Band offset from charge neutrality levels

1. Conventions

I want the conduction band offset between a semiconductor a and an oxide b in terms of two levels of each material, the conduction band edge and the charge neutrality level, and one number that describes the screening at the interface.

The interface is planar, and its normal z points from a into b. All energies are electron energies, e is the positive elementary charge, and charges and capacitances are per unit area. An electron in the electrostatic potential V has the potential energy −eV, so I define the local vacuum level as E_vac(z) = constant − eV(z).

The electron affinity χ and the neutrality level Φ are positive depths below this local vacuum level. With E_g the band gap, the conduction edge, valence edge and neutrality level of side i = a, b lie at

E_c,i = E_vac,i − χ_i,   E_v,i = E_c,i − E_g,i,   E_N,i = E_vac,i − Φ_i.   (1)

A neutrality level inside the gap therefore has χ_i < Φ_i < χ_i + E_g,i. I define the offsets as

ΔE_c = E_c,b − E_c,a,   ΔE_v = E_v,a − E_v,b.   (2)

With these signs a positive ΔE_c is a barrier for electrons passing from the semiconductor into the oxide, and a positive ΔE_v is a barrier for holes passing the same way.

2. Premises

P1. Rigid levels. The quantities χ_i, Φ_i and E_g,i are constants of each side. Contact shifts all levels of one side together, through the electrostatic potential.

P2. Two sheets of states. Side a has a sheet of interface states at z = 0, and side b has one at z = d. The levels in (1) are taken at these planes. Sheet i has a density of states D_i > 0 per unit area and energy, spin included, which is constant over all energies whose occupation changes. The sheet is uncharged when the Fermi level lies at E_N,i; this defines the neutrality level.

P3. Linear dielectric. The layer between the sheets holds no free charge and has the relative permittivity κ, so that the sheets form a capacitor with C = κε₀/d. The constant κ describes bound polarisation; the transfer of electrons between the sheets is counted separately.

P4. Equilibrium. Both sheets are occupied according to the Fermi–Dirac distribution, with one temperature T and one Fermi level E_F.

P5. No other source of potential. The two sheets carry all the charge and are neutral together, so the bands are flat on both sides. There is no fixed dipole, so the two vacuum levels coincide when the sheets are uncharged.

3. The charge on one sheet

Let f(x) = 1/[1 + exp(x/k_BT)]. By P2 and P4, the number of electrons per unit area that sheet i holds in excess of its neutral filling is D_i J, where

J = ∫ [f(E − E_F) − f(E − E_N,i)] dE

and the integral runs over all energies. I evaluate J through its dependence on E_F. It vanishes at E_F = E_N,i, and its derivative is

dJ/dE_F = −∫ f′(E − E_F) dE = f(−∞) − f(+∞) = 1.

Hence J = E_F − E_N,i. Each excess electron carries the charge −e, so the sheet charge is

σ_i = eD_i (E_N,i − E_F).   (3)

A sheet is negative when the Fermi level is above its neutrality level and positive when it is below. The temperature has dropped out because D_i is constant.

4. The step in the vacuum level

I call the step across the interface U = E_vac,b − E_vac,a. By P5 there is no field at z < 0. Gauss's law then gives the field σ_a/(κε₀) between the sheets, directed along +z for positive σ_a. Integrating over the distance d gives V_b − V_a = −σ_a/C, and multiplying by −e gives

U = eσ_a/C.   (4)

This fixes the sign: electrons that move from a to b leave a positive and raise every level of b relative to a.

From (1) and (2), the offset is the difference of the affinities plus this step:

ΔE_c = χ_a − χ_b + U.   (5)

The same step enters the separation of the neutrality levels in contact, which I call M:

M = E_N,b − E_N,a = Φ_a − Φ_b + U.   (6)

The problem is now to find U. The charge sets U through (4), and U sets the charge through (3) and (6), so I have to solve these relations together.

5. Self-consistent solution

I first eliminate the Fermi level. Inserting (3) into the neutrality condition σ_a + σ_b = 0 gives

D_a (E_N,a − E_F) + D_b (E_N,b − E_F) = 0.

With E_N,b = E_N,a + M this becomes

E_F = E_N,a + wM,   w = D_b/(D_a + D_b).   (7)

Since 0 < w < 1, the Fermi level lies between the two neutrality levels, nearer to that of the sheet with more states. Putting (7) back into (3), I obtain

σ_a = −σ_b = −eDM,   D = D_aD_b/(D_a + D_b).   (8)

The two densities thus combine as 1/D = 1/D_a + 1/D_b. Equation (4) now reads

U = −λM,   λ = e²D/C,

where λ is a positive pure number. I substitute this into (6) and find M = Φ_a − Φ_b − λM, or (1 + λ)M = Φ_a − Φ_b. This linear equation has the single solution

M = S (Φ_a − Φ_b),   S = 1/(1 + λ) = 1/[1 + e²Dd/(κε₀)].   (9)

Equation (9) gives the screening factor S its meaning: it is the fraction of the initial mismatch of the neutrality levels that survives the charge transfer. It lies between 0 and 1, and it does not depend on the mismatch, which is the sense in which the screening is linear. Because λS = 1 − S, the step is

U = −(1 − S)(Φ_a − Φ_b).   (10)

6. The offsets and their limits

Inserting (10) into (5) gives ΔE_c = χ_a − χ_b − (Φ_a − Φ_b) + S(Φ_a − Φ_b). I collect the terms that belong to each material and have the result, valid under P1 to P5:

ΔE_c = (χ_a − Φ_a) − (χ_b − Φ_b) + S (Φ_a − Φ_b).   (11)

Adding the two definitions in (2) and using (1) gives ΔE_c + ΔE_v = E_g,b − E_g,a, so the valence offset is

ΔE_v = E_g,b − E_g,a − ΔE_c.   (12)

For λ → ∞ the factor S tends to 0. Then M vanishes by (9), the neutrality levels align, and

ΔE_c(S = 0) = (Φ_b − χ_b) − (Φ_a − χ_a).

Each bracket is the height of a conduction edge above the neutrality level of the same material, so the vacuum level has dropped out of this limit.

For λ → 0 the factor S tends to 1. Then U vanishes by (10), the vacuum levels align, and I recover the affinity rule

ΔE_c(S = 1) = χ_a − χ_b.

Equation (11) is linear in S, so between these ends

ΔE_c = (1 − S) ΔE_c(S = 0) + S ΔE_c(S = 1).   (13)

The offset is a weighted mean of the two limits and is bracketed by them. The bracket has the width |Φ_a − Φ_b|. If the neutrality levels are equally deep, no charge moves and both limits give the same offset.

7. Stability of the solution

To see that the solution is a minimum of the free energy, I move n electrons per unit area from a to b and let each sheet keep its own chemical potential μ_i. Measured from the vacuum level of a, equations (3) and (4) give

μ_a = −Φ_a − n/D_a,   μ_b = −Φ_b + n/D_b + e²n/C.

Moving a further dn costs the free energy (μ_b − μ_a) dn. Integrating from 0 to n, I get

W(n) = (Φ_a − Φ_b) n + (1/D + e²/C) n²/2.

The coefficient of n² is positive, so W has a single minimum. Since 1/D + e²/C = 1/(SD), it lies at

n = SD (Φ_b − Φ_a).   (14)

The step e²n/C = λS(Φ_b − Φ_a) agrees with (10). Equation (14) also shows that electrons flow toward the side whose neutrality level is deeper below vacuum.

8. Which side sets S

I define a factor for each sheet alone, S_i = 1/(1 + e²D_i/C), with the same C. To interpret S_b, I let D_a grow without bound, so that side a acts as a metal. Then w → 0 and D → D_b, and by (7) the Fermi level sits at E_N,a, which makes Φ_a the work function. The electron barrier is

E_c,b − E_F = (E_c,b − E_N,b) + M = (Φ_b − χ_b) + S_b (Φ_a − Φ_b).

So S_b is the slope of the barrier against the work function of the metal, and S_a has the same meaning with the sides exchanged.

For finite densities I use S/(1 − S) = 1/λ = C/(e²D) and split 1/D into its two terms:

S/(1 − S) = S_a/(1 − S_a) + S_b/(1 − S_b).   (15)

The function x/(1 − x) increases between 0 and 1, and both terms on the right are positive. Hence S exceeds both S_a and S_b. The sheet with fewer states contributes the larger term, and S approaches S_b when D_a becomes large at fixed D_b and C.

9. Relaxing P5

I now allow a space charge Q in the semiconductor at z < 0, and a fixed dipole layer between the sheets that adds U₀ to the step. The oxide beyond z = d stays free of field. Neutrality becomes Q + σ_a + σ_b = 0, and the charge to the left of the dielectric layer is Q + σ_a = −σ_b. Equation (4) is therefore replaced by U = U₀ − eσ_b/C.

Repeating the elimination of section 5 gives

E_F = E_N,a + wM + Q/[e(D_a + D_b)],   σ_b = eDM − wQ.

Thus U = U₀ − λM + weQ/C. I insert (6), solve for U and use (5). The offset differs from (11) by

δ(ΔE_c) = S U₀ + S w eQ/C.   (16)

A fixed dipole is screened by the same factor S as the mismatch of the neutrality levels, and a space charge enters with the additional weight w.

For a depletion layer of width L, with ionised donors of density N_d and no mobile carriers, Q = eN_dL. With ε_s the relative permittivity of the semiconductor, the field rises linearly across the layer from zero to Q/(ε_sε₀). Its integral gives the band bending, as an energy, B = e²N_dL²/(2ε_sε₀). Eliminating L, I find

Q = √(2ε_sε₀N_dB).   (17)

10. Numerical illustration: a model of Ge with ZrO₂

Side a is Ge. I use two compiled values at 300 K: the band gap E_g,a = 0.66 eV (Wing 2021) and the static dielectric constant ε_s = 16.2 (Ioffe Institute). Side b is a model oxide in the place of ZrO₂. All the following parameters are assumed, so the offsets below belong to the model and not to the real pair of materials.

Semiconductor, assumed: χ_a = 4.0 eV, Φ_a = 4.5 eV, D_a = 2 × 10¹⁴ cm⁻² eV⁻¹.
Oxide, assumed: χ_b = 2.5 eV, Φ_b = 4.7 eV, E_g,b = 5.8 eV, D_b = 5 × 10¹³ cm⁻² eV⁻¹.
Layer between the sheets, assumed: d = 0.4 nm, κ = 4.

The combined density from (8) is D = 4.00 × 10¹³ cm⁻² eV⁻¹, and C/e² = 5.53 × 10¹³ cm⁻² eV⁻¹. Their ratio is λ = 0.724, so (9) gives S = 0.580. This exceeds both S_a = 0.216 and S_b = 0.525, as (15) requires, and is nearer to the value of the oxide.

The neutrality level of the oxide is deeper by 0.20 eV, so electrons move from the Ge side to the oxide side. By (14) their number is n = 4.64 × 10¹² cm⁻². They raise the oxide levels by U = 0.084 eV and leave the mismatch M = -0.116 eV. By (7) the Fermi level lies 0.137 eV above the valence edge of Ge. It and both neutrality levels are inside the Ge gap.

The conduction edge lies 0.50 eV above the neutrality level in the semiconductor and 2.20 eV above it in the oxide. Alignment of the neutrality levels would therefore give ΔE_c = 1.70 eV, while the affinity rule would give 1.50 eV. With the screening factor of the model, (11) and (12) give

ΔE_c = 1.58 eV,   ΔE_v = 3.56 eV.

Both are positive, so the model oxide is a barrier for electrons and for holes.

The offset ΔE_c climbs from the affinity rule (S = 1) toward alignment of the neutrality levels (S = 0) as the oxide density D_b grows, but it levels off short of that limit because S cannot fall below S_a. The curves show (11) for the model value D_a = 2 × 10¹⁴ cm⁻² eV⁻¹ and for ten times and one tenth of it, with the affinities, the neutrality levels and C held at the values above. Only when both sheets have densities well above C/e² = 5.53 × 10¹³ cm⁻² eV⁻¹ does the offset come close to 1.70 eV.

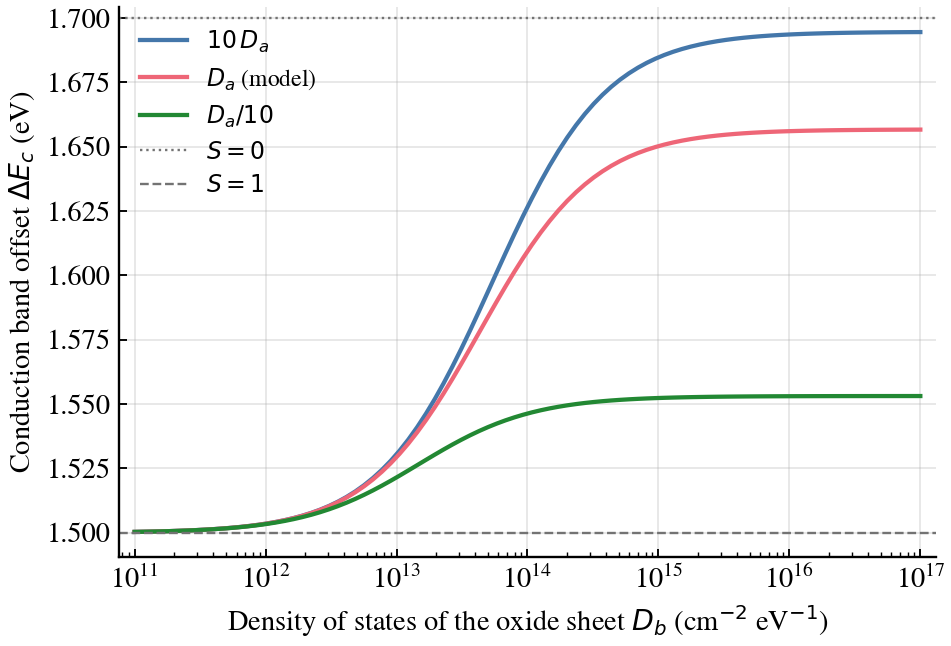

To size the effect of a space charge, I assume N_d = 10¹⁷ cm⁻³, keep U₀ = 0 and take a band bending as large as the gap, B = E_g,a. Equation (17) gives Q/e = 1.09 × 10¹² cm⁻², and by (16) the conduction offset rises by 2.3 meV. This is 2.7 percent of the step U, and less than one percent of the flat-band offset of 1.58 eV.